Why is the potential energy missing from the swap rule of bias-exchange metadynamics?

I want to simulate two replicas of a Cu₂₀ cluster, as a model of a wiring-metal nucleus, at the same temperature. One is biased along the coordination number and the other along the radius of gyration. With what probability should they exchange configurations, and why does the energy of the cluster not appear in it? Will the acceptance drop for a larger cluster? And can I still get a free-energy profile from a replica that keeps receiving configurations made under the other bias?

Answer

The rule and its consequences follow from six problems, the last of which is your cluster.

Premises. The system is classical, with potential energy U(x), where x collects all atomic positions. Replicas a and b share U and the temperature T, and β = 1/(k_B T). Replica a has a bias V_a that depends on x through a collective variable s_a(x), and replica b has a bias V_b that depends on x through s_b(x). I abbreviate V_a(s_a(x)) as V_a(x), and likewise for b. The biases are static: the deposition of metadynamics hills has been stopped. The labels a and b stay with the biases while the configurations move. The target densities are

p_a(x) = exp(−β[U(x) + V_a(x)])/Z_a,
p_b(x) = exp(−β[U(x) + V_b(x)])/Z_b,

with finite normalising integrals Z_a and Z_b.

Problem 1. Replica a holds x and replica b holds y. A swap is proposed on a schedule that does not depend on the configurations. Find the largest acceptance probability A(x,y) that satisfies detailed balance for the joint density Π(x,y) = p_a(x) p_b(y).

Solution. The map (x,y) → (y,x) is its own inverse and preserves volume, so detailed balance reads

Π(x,y) A(x,y) = Π(y,x) A(y,x).

Both Π(x,y) and Π(y,x) contain the factor exp(−β[U(x) + U(y)])/(Z_a Z_b), because the replicas share U and β. It cancels in their ratio:

Π(y,x)/Π(x,y) = exp(−Δ),
Δ = β[V_a(y) + V_b(x) − V_a(x) − V_b(y)].   (1)

Since no probability exceeds 1, the two equal sides of the balance condition cannot exceed min[Π(x,y), Π(y,x)]. Setting them equal to this bound and dividing by Π(x,y) gives

A(x,y) = min(1, exp(β[V_a(x) + V_b(y) − V_a(y) − V_b(x)])).   (2)

A swap that lowers the total bias energy is accepted with certainty. The test needs both collective variables in both configurations, but no value of U. A constant added to either bias drops out. In molecular dynamics, let the momenta travel with their configurations; the kinetic energies then cancel just as U does.

Problem 2. Between swaps the replicas evolve independently, each by a dynamics that leaves its own target density invariant. Show that the swaps preserve the distribution of each replica, and recover the unbiased free-energy profile.

Solution. Start from Π. After a swap attempt, the pair is at (x,y) either because it was there and the swap was rejected, or because it was at (y,x) and the swap was accepted. The new density is

Π(x,y)[1 − A(x,y)] + Π(y,x) A(y,x) = Π(x,y),

by detailed balance. The evolution between swaps preserves each factor of Π, so Π is stationary under the whole procedure. Integrating over y leaves p_a(x), and integrating over x leaves p_b(y). Each replica keeps its own biased marginal.

Define the profile F_a(s) as −k_B T times the logarithm of the unbiased density of s_a, up to a constant. The bias V_a is constant on each surface s_a(x) = s, so it comes out of the integral over that surface. The density of s_a in replica a is therefore P_a(s) ∝ exp(−β[F_a(s) + V_a(s)]), and

F_a(s) = −k_B T ln P_a(s) − V_a(s) + constant.   (3)

The other bias does not appear. If the combined process is ergodic, the normalised histogram collected under label a converges to P_a. The same holds for b.

Problem 3. Find the mean acceptance ⟨A⟩ in the stationary state, and determine how the size of the system can enter it.

Solution. Averaging (2) over Π gives

⟨A⟩ = ∬ min[Π(x,y), Π(y,x)] dx dy.

Where Δ < 0 the minimum is Π(x,y), so this region contributes Prob(Δ < 0). The swap reverses the sign of Δ and maps the region Δ > 0 onto the region Δ < 0, so these two contribute equally. Hence

⟨A⟩ = 2 Prob(Δ < 0) + Prob(Δ = 0).   (4)

Now Δ is a function of the collective variables. Their joint density in either replica is their unbiased joint density multiplied by exp(−βV_a) or exp(−βV_b) and normalised. Thus ⟨A⟩ is fixed by the two biases and the unbiased joint density of s_a and s_b. Adding atoms that leave these unchanged leaves ⟨A⟩ unchanged, however much energy those atoms carry.

There is also a bound. If the values of V_a lie in an interval of width B_a, and those of V_b in one of width B_b, then (1) gives Δ ≤ β(B_a + B_b). Every swap then has

A ≥ exp(−β[B_a + B_b]).   (5)

With B_a and B_b held fixed, this floor is independent of the number of atoms.

Problem 4. Take a model in which the unbiased joint density of s_a and s_b is Gaussian on the whole plane, with standard deviations σ_a and σ_b and correlation coefficient ρ, where |ρ| < 1. Let each bias cancel a fraction λ = 1 − 1/γ of its own profile, with bias factor γ > 1. Calculate ⟨A⟩.

Solution. Let u and w be the deviations of s_a and s_b from their unbiased means, in units of σ_a and σ_b. Then βF_a = u²/2 and βF_b = w²/2, so

βV_a = −λu²/2,   βV_b = −λw²/2.   (6)

Without bias, w = ρu + √(1 − ρ²) z, where u and z are independent standard normal variables. The bias V_a changes the variance of u to 1/(1 − λ) = γ and leaves z alone. The covariance matrix C of (u,w) in replica a therefore has the entries

C₁₁ = γ,   C₁₂ = C₂₁ = ργ,   C₂₂ = 1 − ρ² + ρ²γ.   (7)

In replica b the roles of u and w are exchanged. Equation (1) becomes

Δ = (λ/2){[u(x)² − w(x)²] + [w(y)² − u(y)²]}.

The two square brackets are independent and identically distributed. A linear change to independent standard normal variables z₁ and z₂ brings the first to the form μ₊z₁² − μ₋z₂², where μ₊ and −μ₋ are the eigenvalues of diag(1, −1)·C. The trace and determinant of this matrix give

μ₊ − μ₋ = (γ − 1)(1 − ρ²),   μ₊μ₋ = γ(1 − ρ²),

with μ₊ and μ₋ both positive. Half the sum of two independent squared standard normal variables is exponentially distributed with mean 1. Adding the brackets therefore gives

Δ = λ(μ₊E₁ − μ₋E₂),

with E₁ and E₂ independent exponential variables of mean 1. The event Δ = 0 has probability zero, and Δ < 0 means E₂ > μ₊E₁/μ₋, so

Prob(Δ < 0) = ∫ exp(−E₁) exp(−μ₊E₁/μ₋) dE₁ = μ₋/(μ₊ + μ₋),

where E₁ runs from 0 to ∞. By (4), ⟨A⟩ = 1 − (μ₊ − μ₋)/(μ₊ + μ₋). Using (μ₊ + μ₋)² = (μ₊ − μ₋)² + 4μ₊μ₋, we obtain

⟨A⟩ = 1 − 1/√(1 + 4γ/[(γ − 1)²(1 − ρ²)]).   (8)

For ρ = 0 this is 2/(γ + 1). The widths σ_a and σ_b have dropped out. At fixed γ and ρ, the acceptance of this model does not depend on system size.

Problem 5. Does the cancellation of U by itself guarantee such independence? Test the same Gaussian model with linear biases βV_a = −κu and βV_b = −κw, where κ > 0.

Solution. Completing the square shows that the covariances keep their unbiased values, while the mean of (u,w) moves to (κ, ρκ) in replica a and to (ρκ, κ) in replica b. Equation (1) gives

Δ = κ{[u(x) − w(x)] − [u(y) − w(y)]}.

This is a Gaussian variable with mean 2κ²(1 − ρ) and variance 4κ²(1 − ρ). By (4),

⟨A⟩ = erfc(κ√[(1 − ρ)/2]).   (9)

A constant biasing force f on a variable of width σ corresponds to κ = βfσ. If the forces and ρ are fixed and both variances grow in proportion to the number of atoms N, then κ ∝ √N and (9) tends to zero. So the answer is no: size can still enter through the biases, although U is absent from (2).

Problem 6. Apply the results to a model of Cu₂₀ at 600 K. Take s_a to be the mean coordination number S and s_b the radius of gyration R:

S = (1/N) Σᵢ Σⱼ 1/[1 + (rᵢⱼ/r₀)⁶], with j ≠ i,
R = √[(1/N) Σᵢ dᵢ²].

Here N = 20, rᵢⱼ is the distance between atoms i and j, r₀ is a fixed cutoff length, and dᵢ is the distance of atom i from the centre of mass.

Assume the Gaussian model of Problem 4 with these assumed parameters: mean coordination number 6.0 with σ_a = 0.2, mean radius 0.300 nm with σ_b = 0.005 nm, ρ = −0.6 and γ = 5. The results belong to this model and are not properties of copper.

At one swap attempt, replica a holds x with S = 5.5 and R = 0.309 nm, and replica b holds y with S = 5.8 and R = 0.308 nm. Find the acceptance of this swap, the mean acceptance, its behaviour for a cluster with ten times as many atoms, and the profile obtained from replica a.

Solution. The scaled variables are u(x) = −2.5, w(x) = 1.8, u(y) = −1.0 and w(y) = 1.6. With k_B T = 51.7 meV and λ = 0.80, equation (6) gives

V_a(x) = -129.3 meV,   V_b(y) = -52.9 meV before the swap,
V_a(y) = -20.7 meV,   V_b(x) = -67.0 meV after it.

The swap raises the total bias energy by 94.5 meV. Thus Δ = 1.83, and (2) accepts it with probability 0.161, whatever the potential energies of the two structures are.

For the average over all attempts, μ₊ = 3.48 and μ₋ = 0.920, and (8) gives ⟨A⟩ = 0.418. This exceeds the value 0.333 for uncorrelated variables.

A cluster with ten times as many atoms and the same γ and ρ has the same mean acceptance, 0.418. With linear biases of assumed strength κ = 1 instead, (9) gives 0.206 for the small cluster. If the forces are chosen so that κ grows as √N, this falls to 6.3 × 10⁻⁵ for the large one.

The comparison of (8) with (9) extends to every size between these two clusters, and the figure shows both mean acceptances against N on a logarithmic scale, with ρ = −0.6 held fixed. The quadratic biases (6) with γ = 5 keep ⟨A⟩ at 0.418, whereas for linear biases with κ = 1 at N = 20 and κ ∝ √N it falls almost exponentially with N. The potential energy is absent from the swap rule in both cases, so the difference comes from the biases alone.

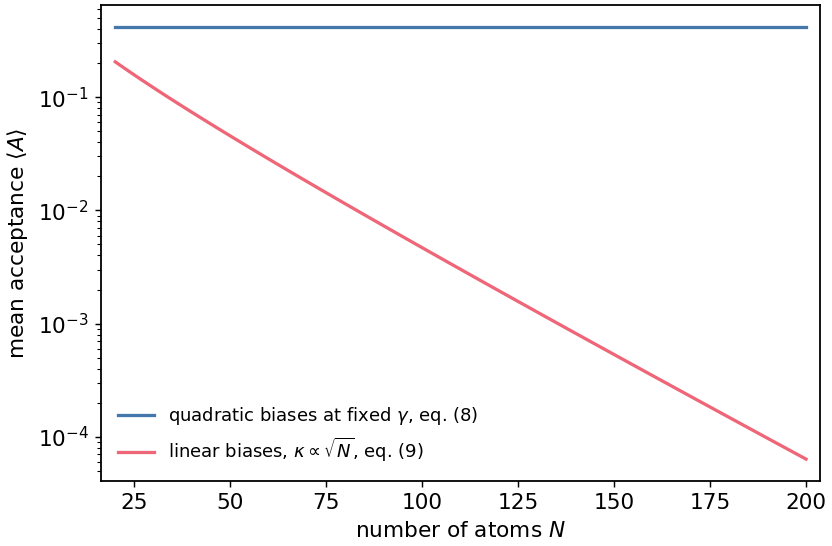

Return to the biases (6). By Problem 2, the swaps leave the covariances (7) intact. In replica a the standard deviations are 0.447 for S and 0.00781 nm for R. In replica b they are 0.312 for S and 0.0112 nm for R. Inserting the Gaussian density of S in replica a into (3) gives, up to a constant,

βF_a = u²/(2γ) + λu²/2 = u²/2.

This is the unbiased profile of the model. It places the coordination number S = 5.5 at 162 meV above the minimum, and the bias on the radius of gyration has no effect on that value.